# Plan: follow the copper through the last tenth of freezing

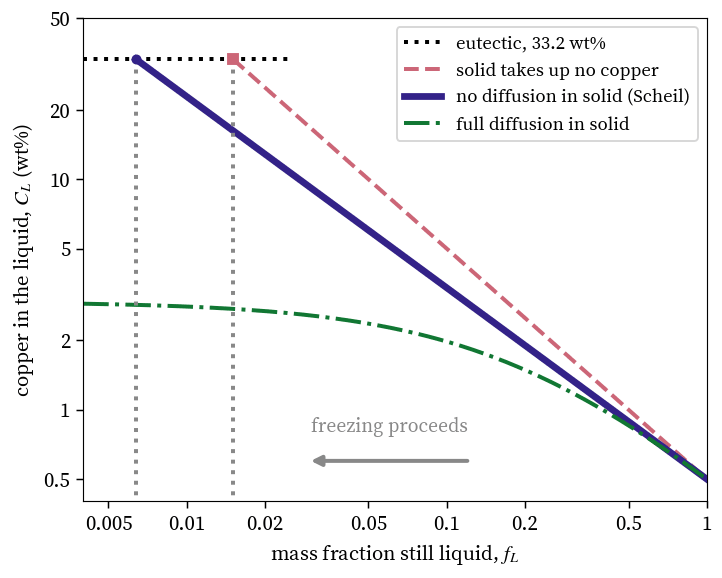

An aluminium melt with 0.5 wt% copper freezes, and the liquid, assumed well mixed, grows richer in copper. If it reaches the black dotted line, the remainder solidifies as eutectic, a mixture containing Al₂Cu. The blue model gets there and the green one levels off far below, so diffusion in the solid decides whether any eutectic forms. The next calculation should find out how much survives at a realistic cooling rate.

## Where the copper is

The dashed line keeps all the copper in the liquid. At any liquid fraction, the blue height divided by the dashed height is therefore the share of the copper still in the liquid under the blue model. Read both at $f_L=0.1$: about two thirds remains in a tenth of the mass.

At the eutectic line the heights are equal, but the liquid masses differ. Divide the position of the left grey line by that of the right one. The quotient is the share of all the copper that ends in the eutectic. The difference between your two shares is what the solid takes up during the last tenth, even without diffusion inside it.

## What to calculate

Simulate one plate-shaped dendrite arm, 20 µm from its centre to the middle of the liquid film, freezing in roughly 50 s. Two ingredients matter:

- **Steady heat loss, not steady front speed.** The late rise in copper lowers the freezing temperature, and the extra cooling takes time, during which copper can diffuse away.
- **A diffusivity that falls with temperature.** This works the other way.

Multiply 20 µm by the liquid fraction at the blue dot to get the half-width of the last film; the grid must resolve well below that.

Hold the ratio of copper in solid to copper in liquid at the front at 0.17, as in the figure. With diffusion switched off, the run must end at the blue dot; with very fast diffusion, it must follow the green curve. The realistic run should meet the eutectic line left of the blue dot, or miss it altogether.